# The cube that the field sees

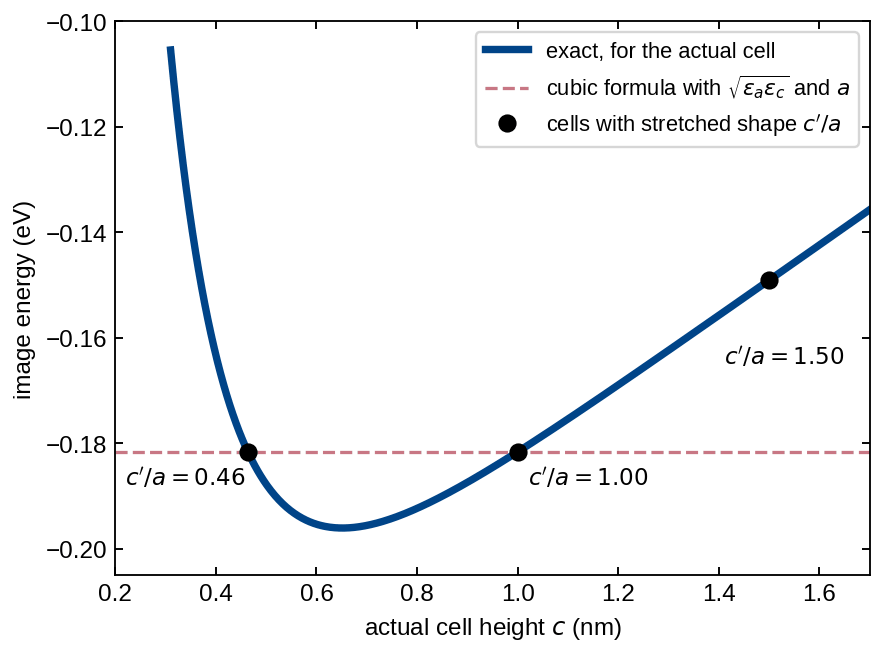

A crystal defect with charge $+2e$ is often computed in a small box that repeats in all directions. The defect then interacts with its own copies and with the uniform background charge that keeps each box neutral. This spurious contribution is the *image energy*. The blue curve gives it for point charges in a uniform, linear medium. The box has a square base of edge $a = 1.5$ nm and a variable height $c$. The relative permittivity is $\epsilon_a = 45$ in the base plane and $\epsilon_c = 20$ along the height.

Find the dot on the far right. There the height equals the base edge, so a ruler would call the box a cube. Yet the dot lies well off the dashed line, which is the formula for a cubic box. The dot that belongs to a cube is the middle one, where the box is only 1.0 nm high.

## Trading permittivity for length

The reason is a change of coordinate. Measure heights in a stretched unit,

$$z' = z\sqrt{\epsilon_a/\epsilon_c} = 1.5\,z ,$$

and Poisson's equation takes the form it has in an isotropic medium. The stretch also dilutes the charge density, and allowing for this makes the single permittivity of that medium $\sqrt{\epsilon_a\epsilon_c} = 30$. All the anisotropy has moved into the shape of the box, whose height is now $c' = 1.5\,c$. A box 1.0 nm high becomes 1.5 nm high, equal to its base edge: a cube for the electrostatics.

The labels beside the dots give this stretched shape, $c'/a$. With the numbers chosen here, $c'/a$ equals $c$ in nanometres, so you can read the horizontal axis as a scale of shapes.

## How a cube shows itself

The blue curve meets the dashed line twice. Two boxes therefore have the cubic energy, but only one has the cubic shape. Can the curve itself tell you which?

It can, through its slope. Start from a stretched cube and raise its height by a small fraction $\delta$, keeping the base fixed. Split this change into two steps:

1. Enlarge all three edges by $\delta/3$. Image energy varies as 1/length, so its magnitude falls by the fraction $\delta/3$.
2. Lengthen the height by a further $2\delta/3$ and shorten both base edges by $\delta/3$. In a cube the three directions are equivalent, so to first order each edge affects the energy equally. The three changes add up to zero, and so does their effect.

Only the first step counts. At a cube, the curve must therefore rise with slope

$$\frac{dE}{dc} = \frac{|E|}{3c} \approx \frac{0.18\ \text{eV}}{3\times 1.0\ \text{nm}} = 0.06\ \text{eV/nm}.$$

Test this at the middle dot. Between $c = 0.8$ and $1.2$ nm the curve climbs from about $-0.192$ to $-0.169$ eV, which is 0.023 eV over 0.4 nm, or 0.058 eV/nm. The symmetry of the cube has predicted the steepness of the curve without any sum over images.

Now follow the curve through the left-hand dot, from left to right. Its direction there is enough to rule out a cube, before you read the label.

The same argument settles where the minimum can lie. At the lowest point the slope is zero, whereas a cube requires a positive one. With the base held fixed, the most negative image energy therefore belongs to a box that is flatter than a cube in stretched space. Read its shape from the horizontal axis.